Transfer length and resistance of a wrap-around contact: limits and scaling

1. The model

A current I flows along x through a semiconductor body of cross-section A and resistivity ρ. From x = 0 to x = Lc, metal covers a perimeter P of the body. The interface is ohmic, with specific contact resistivity ρc (resistance times area). The premises are:

• ρ and ρc are uniform, and the metal is an equipotential, taken as V = 0.
• The potential V(x) is nearly uniform over each cross-section.
• No current leaves through uncovered faces, so I(Lc) = 0.

The contact resistance is Rc = V(0)/I(0). Ohm's law in the body and current conservation at the wall give

dV/dx = −(ρ/A) I
dI/dx = −(P/ρc) V

Stop and predict: which combination of the four constants is a length?

2. Dimensional analysis

The equations contain two constants: r = ρ/A, in Ω/m, and s = ρc/P, in Ω m. Their ratio and product give one length and one resistance:

LT = √(s/r) = √(ρc A/(ρP))
R∞ = √(rs) = √(ρρc/(AP)) = ρLT/A

Hence Rc/R∞ depends on λ = Lc/LT alone. To find the function, combine the equations into d²V/dx² = V/LT². The solution with zero current at Lc is

V(x) = V(0) cosh((Lc − x)/LT)/cosh(Lc/LT)

Its slope at x = 0 gives I(0) = V(0) tanh(λ)/R∞, so

Rc = R∞ coth λ = (ρLT/A) coth(Lc/LT)

For a fully wrapped cylinder of radius a, A/P = a/2 and LT = √(ρc a/(2ρ)). For a fin of width w and height h, covered on two side walls and the top, A = wh and P = 2h + w.

3. Short and long contacts

Stop and predict: if ρc falls by a factor of 4, does Rc fall by 4 or by 2?

Short contact, λ ≪ 1. Here coth λ = 1/λ + λ/3 + …, so

Rc ≈ ρc/(P Lc) + (1/3)(ρLc/A)

The first term is the interface resistance with the whole area in use. The second is the leading correction from the body. Rc falls by 4 in the limit.

Long contact, λ ≫ 1. The identity coth λ = 1 + 2e^(−2λ)/(1 − e^(−2λ)) gives

Rc ≈ R∞ (1 + 2e^(−2λ))

Rc now varies as √ρc and falls by 2. Since coth λ > 1, added length lowers Rc towards R∞ but never below it.

The two leading laws, R∞/λ and R∞, meet at λ = 1. The full result there is 1.31 R∞.

Between the limits, the local exponents are

d ln Rc/d ln ρc = 1/2 + λ/sinh 2λ
d ln Rc/d ln ρ = 1/2 − λ/sinh 2λ
d ln Rc/d ln Lc = −2λ/sinh 2λ

The first runs from 1 (short) to 1/2 (long), the second from 0 to 1/2, and the third from −1 to 0. The first two add to 1, as they must: multiplying both resistivities by one factor multiplies Rc by that factor.

Thus small ρc, large ρ and large Lc lead to the long regime; the opposite changes lead to the short one. With the other parameters fixed, the crossovers are

Lc* = LT
ρc* = ρP Lc²/A
ρ* = ρc A/(P Lc²)

4. Width and height

Stop and predict: does doubling the height of a tall fin double its transfer length?

No. For h ≫ w/2,

LT ≈ √(ρc w/(2ρ)) (1 − w/(4h))

The height drops out of the leading term because A and P both grow in proportion to h. Both r and s then vary as 1/h, so Rc varies as 1/h at any λ. Width acts differently: the leading Rc of a tall fin is independent of w for a short contact and varies as 1/√w for a long one.

For a low, wide fin, h ≪ w/2,

LT ≈ √(ρc h/ρ) (1 − h/w)

The leading term is the planar result, with P = w, for a film of sheet resistance ρ/h covered on top alone. The leading forms of the two shapes meet at h = w/2.

To locate λ = 1 as a size changes, define d = ρLc²/ρc. The condition A/P = d gives

w* = 2hd/(h − d), if d < h
h* = wd/(w − 2d), if 2d < w

Below w* or h* the contact is on the long side, λ > 1; above it, on the short side.

5. When is the potential uniform across the fin?

Stop and predict: which dimension threatens the premise first in a tall fin?

Restore the transverse variation. Let y start at the mid-plane and z at the uncovered bottom. Inside a long contact, Laplace's equation has the slowest-decaying solution

V ∝ cos(ky y) cos(kz z) e^(−x/L), with 1/L² = ky² + kz²

Equating the current density in the silicon to that through the interface gives

ky tan(ky w/2) = ρ/ρc
kz tan(kz h) = ρ/ρc

with ky w/2 and kz h between 0 and π/2. The small parameters are therefore ρw/(2ρc) and ρh/ρc. For h > w/2 the height sets the stricter condition.

For small b, u tan u = b gives u² ≈ b − b²/3. Apply this to both directions:

1/L² ≈ (ρ/ρc)(2/w + 1/h) − (2/3)(ρ/ρc)²

Since 2/w + 1/h = P/A, the decay length is

L ≈ LT [1 + ρA/(3ρc P)]

Transverse drops lengthen the decay. They also restrict the long regime. From λ² = ρP Lc²/(ρc A), having λ ≫ 1 together with ρh/ρc ≪ 1 requires Lc² ≫ hA/P. Lowering ρc at fixed size cannot replace this geometric condition.

6. Numbers for a silicon fin

Take a model Si fin 6 nm wide and 50 nm high, contacted on three sides. The assumed parameters are ρ = 5 × 10⁻⁴ Ω cm, ρc = 10⁻⁸ Ω cm² and Lc = 20 nm. The results belong to this model.

A = 300 nm²
P = 106 nm
LT = 23.8 nm
R∞ = 397 Ω
λ = 0.841
Rc = 578 Ω

Stop and predict: which approximation is closer here, short or long?

The two-term short form gives 583 Ω and the two-term long form 544 Ω. The short form is closer, as λ < 1 suggests. Two further assumed lengths show both sides of the crossover:

Lc = 5 nm: λ = 0.210; short form 1910 Ω; long form 917 Ω; full result 1910 Ω.
Lc = 80 nm: λ = 3.36; short form 562 Ω; long form 397 Ω; full result 397 Ω.

The full result is compared with the two-term short and long forms as Lc varies, for the fin 6 nm wide and 50 nm high with ρ = 5 × 10⁻⁴ Ω cm and ρc = 10⁻⁸ Ω cm² held fixed. The short form follows the full curve well below Lc = LT = 23.8 nm but turns upward at large Lc, whereas the long form lies too low for short contacts and joins the full curve as both level off at R∞.

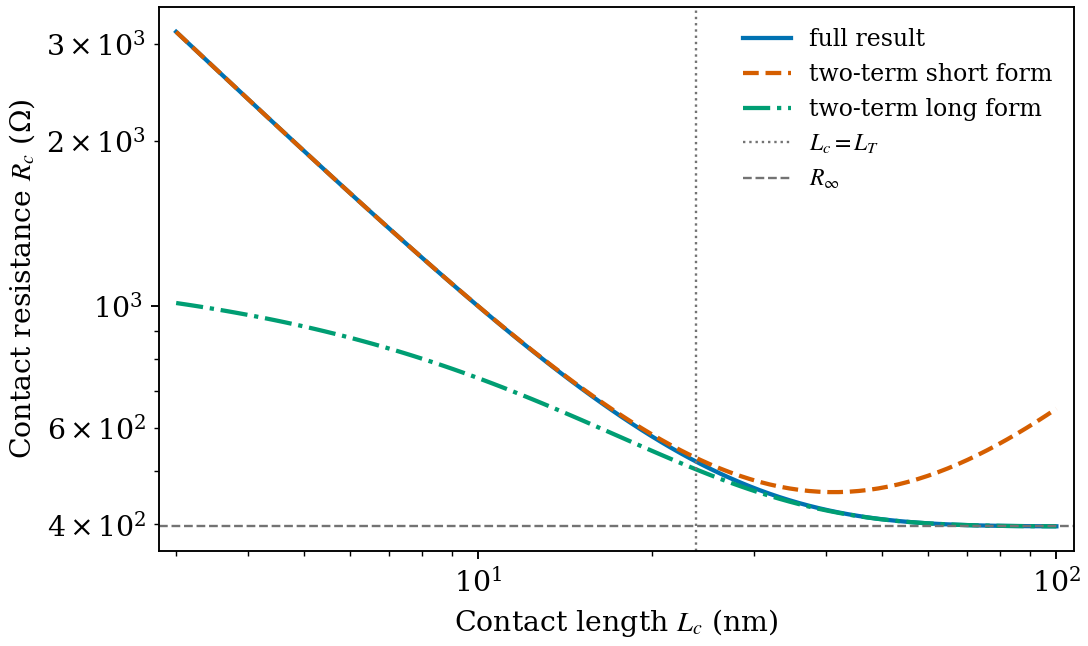

Return to Lc = 20 nm. Changing one parameter at a time puts the crossovers at

ρc* = 7.07 × 10⁻⁹ Ω cm²
ρ* = 7.08 × 10⁻⁴ Ω cm
w* = 4.17 nm
h* = 6 nm

The exponent of Rc with respect to ρc is 0.824. A small fractional reduction in ρc therefore lowers Rc by about 0.824 times that fraction.

Now check the premise. The transverse parameters are ρw/(2ρc) = 0.0150 and ρh/ρc = 0.250. Solving the two tangent equations gives L = 23.9 nm, against LT = 23.8 nm. The predicted fractional correction is 0.472 %. The length √(hA/P), which Lc must greatly exceed for a long contact with small transverse drops, is 11.9 nm.

7. Check yourself

Question: the assumed ρ and ρc are both doubled. What happens to LT, λ and Rc?

Answer: LT depends on ρc/ρ, so LT and λ stay fixed. R∞ depends on √(ρρc), so Rc doubles to 1160 Ω.